\section*{Ideal mixing in the Butler monolayer}

The Butler equation gives the surface tension of a mixture from the equilibrium between its bulk and a surface monolayer. Its closed form for two or more components rests on ideal mixing in both phases. This page shows where that assumption enters, derives the first correction for a regular solution, and evaluates it for a model binary semiconductor melt.

\subsection*{Premises and symbols}

The surface is flat, and the monolayer is in equilibrium with a large bulk at fixed temperature $T$ and pressure. Both components occupy the same molar area $A$ in the monolayer, independent of composition. The pure components have surface tensions $\gamma_1$ and $\gamma_2$. The mole fraction of component 2 is $x$ in the bulk and $y$ in the monolayer, with $0<x<1$. Activities $a_i^b$ and $a_i^s$ refer to the pure bulk liquid and the pure monolayer, respectively.

\subsection*{Where the assumption enters}

The chemical potentials in the two phases are
\begin{equation}
\mu_i^b=\mu_i^{0,b}+RT\ln a_i^b,\qquad
\mu_i^s=\mu_i^{0,s}+RT\ln a_i^s-\gamma A .
\end{equation}
For a pure component both activities are 1, so equilibrium requires $\mu_i^{0,s}-\mu_i^{0,b}=\gamma_iA$. Setting $\mu_i^s=\mu_i^b$ in the mixture then gives the Butler equation,
\begin{equation}
\gamma=\gamma_i+\frac{RT}{A}\ln\frac{a_i^s}{a_i^b},\qquad i=1,2 .
\label{butler}
\end{equation}
Ideality enters in the next step, where each activity is replaced by a mole fraction:
\begin{equation}
x_i^s=x_i\,e^{(\gamma-\gamma_i)A/RT}.
\label{idealfractions}
\end{equation}
The surface fractions add up to 1, which gives the closed form
\begin{equation}
e^{-\gamma^{(0)}A/RT}=(1-x)\,e^{-\gamma_1A/RT}+x\,e^{-\gamma_2A/RT}.
\label{closed}
\end{equation}
The superscript $(0)$ marks the ideal result. The corresponding surface fraction of component 2 is
\begin{equation}
y_0=\frac{xk}{1-x+xk},\qquad k=e^{(\gamma_1-\gamma_2)A/RT}.
\label{y0}
\end{equation}

With activity coefficients $f_i$, the right-hand side of \eqref{idealfractions} gains a factor $f_i^b/f_i^s$. Since $f_i^s$ depends on the unknown surface composition, summing over the components no longer isolates $\gamma$.

\subsection*{Dropping ideality}

Let the bulk be a regular solution with interaction parameter $\Omega$, defined by the molar excess Gibbs energy $\Omega x(1-x)$. Let the monolayer have excess energy $\beta\Omega y(1-y)$, with a constant ratio $0\le\beta\le1$. The activity coefficients follow as
\begin{equation}
\begin{aligned}
RT\ln f_1^b&=\Omega x^2, & RT\ln f_2^b&=\Omega(1-x)^2,\\
RT\ln f_1^s&=\beta\Omega y^2, & RT\ln f_2^s&=\beta\Omega(1-y)^2 .
\end{aligned}
\end{equation}
Take $\Omega<2RT$, so that the bulk is stable against demixing at every composition.

Multiply \eqref{butler} by $A$, weight the equation for component 1 by $1-y$ and that for component 2 by $y$, and add. At equilibrium this gives $\gamma A=F(y)$, where
\begin{equation}
\begin{aligned}
F(y)&=F_0(y)+\Omega\,G(y),\\
F_0(y)&=(1-y)\left[\gamma_1A+RT\ln\frac{1-y}{1-x}\right]
+y\left[\gamma_2A+RT\ln\frac{y}{x}\right],\\
G(y)&=\beta y(1-y)-(1-y)x^2-y(1-x)^2 .
\end{aligned}
\label{F}
\end{equation}
Differentiation shows that $F'(y)$ equals $A$ times the right-hand side of \eqref{butler} for component 2 minus that for component 1. Equilibrium is therefore the condition $F'(y)=0$. The second derivative is
\begin{equation}
F''(y)=\frac{RT}{y(1-y)}-2\beta\Omega .
\end{equation}
It is positive because $y(1-y)\le1/4$ and $\beta\Omega<2RT$. Since $F'$ runs from $-\infty$ at $y\to0$ to $+\infty$ at $y\to1$, there is one equilibrium composition, and it minimises $F$.

\subsection*{The first correction}

Write the equilibrium composition as $y=y_0+\Omega y_1+O(\Omega^2)$. Because $F_0'(y_0)=0$, the shift $\Omega y_1$ does not change $F_0$ to first order. The correction to $\gamma A$ is thus $\Omega G(y_0)$, evaluated at the known ideal composition. Collecting terms in $G$ gives
\begin{equation}
\boxed{\;\gamma=\gamma^{(0)}-\frac{\Omega}{A}
\left[(y_0-x)^2+(1-\beta)\,y_0(1-y_0)\right]+O(\Omega^2)\;}
\label{result}
\end{equation}

The two terms have separate origins:
\begin{itemize}
\item The first comes from the composition difference between monolayer and bulk. It remains when $\beta=1$ and vanishes when $\gamma_1=\gamma_2$, because then $y_0=x$.
\item The second comes from the weaker mixing interaction in the monolayer. It vanishes when $\beta=1$.
\end{itemize}
For $\Omega>0$ neither term can raise the surface tension.

The composition shift follows from the first-order part of $F'(y)=0$, namely $F_0''(y_0)\,y_1+G'(y_0)=0$:
\begin{equation}
y=y_0+\frac{\Omega}{RT}\,y_0(1-y_0)
\left[2(y_0-x)+(1-\beta)(1-2y_0)\right]+O(\Omega^2).
\label{shift}
\end{equation}

The minimum property also fixes the sign of the remaining error in $\gamma$. The first-order estimate equals $F(y_0)/A$, while the full solution is the minimum of $F/A$. The estimate therefore cannot lie below the full regular-solution value.

\subsection*{Size in a model semiconductor melt}

Consider a binary semiconductor melt at 1700 K with bulk fraction $x=$ 0.3. All material parameters are assumed:
\begin{itemize}
\item surface tensions $\gamma_1=$ 0.75 N/m and $\gamma_2=$ 0.60 N/m;
\item molar area $A=$ 45000 m$^2$/mol;
\item interaction parameter $\Omega=$ 6 kJ/mol and ratio $\beta=$ 0.8.
\end{itemize}
The numbers below are results of this model. Here $RT=$ 14.1 kJ/mol and $\Omega/RT=$ 0.424, which satisfies the stability condition.

The full values in the table come from solving $F'(y)=0$ numerically and inserting the root into \eqref{butler}.

\begin{center}
\begin{tabular}{lcc}
\hline
Treatment & $\gamma$ (N/m) & $y$ \\
\hline
Ideal, \eqref{closed} and \eqref{y0} & 0.69704 & 0.4086 \\
First order, \eqref{result} and \eqref{shift} & 0.68903 & 0.4346 \\
Full regular solution & 0.68850 & 0.4401 \\
\hline
\end{tabular}
\end{center}

The first correction to the surface tension is -0.00802 N/m. Of this, -0.00157 N/m comes from the composition difference and -0.00644 N/m from the weaker surface interaction, so the second term dominates in this model.

Relative to $\gamma^{(0)}$, the correction has a magnitude of 1.15 \%. A more telling scale is the amount by which ideal segregation lowers $\gamma$ below the linear average $(1-x)\gamma_1+x\gamma_2$. That lowering is 0.00796 N/m, and the magnitude of the correction is 1.01 times as large. A small relative change in $\gamma$ is therefore comparable with the whole segregation effect that the closed form describes.

The plot below shows $\gamma$ minus the linear average $(1-x)\gamma_1+x\gamma_2$ against the bulk fraction $x$, with $T=$ 1700 K, $\Omega=$ 6 kJ/mol, $\beta=$ 0.8 and the other parameters held at the values listed above. At the composition of the table, the first-order curve lies about twice as far below the linear average as the ideal one. Across the plotted range, the first correction accounts for most of the gap between the ideal and full results.

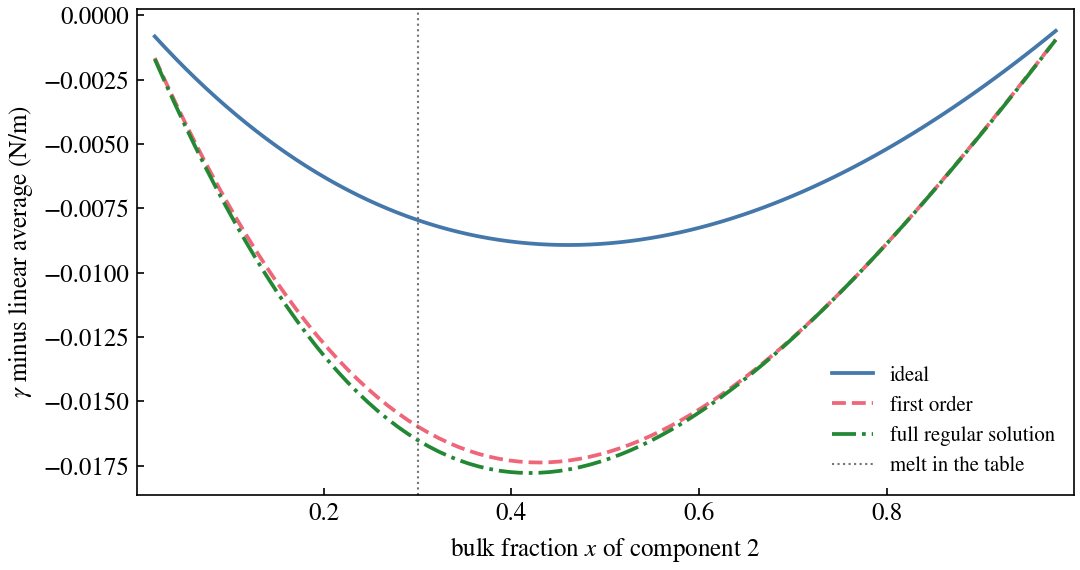

The full solution lies below the first-order estimate, as the minimum property requires. The further decrease is 6.63 \% of the first correction. The surface fraction rises as well: the first term in the bracket of \eqref{shift} is positive because $y_0>x$, the second because $y_0<1/2$.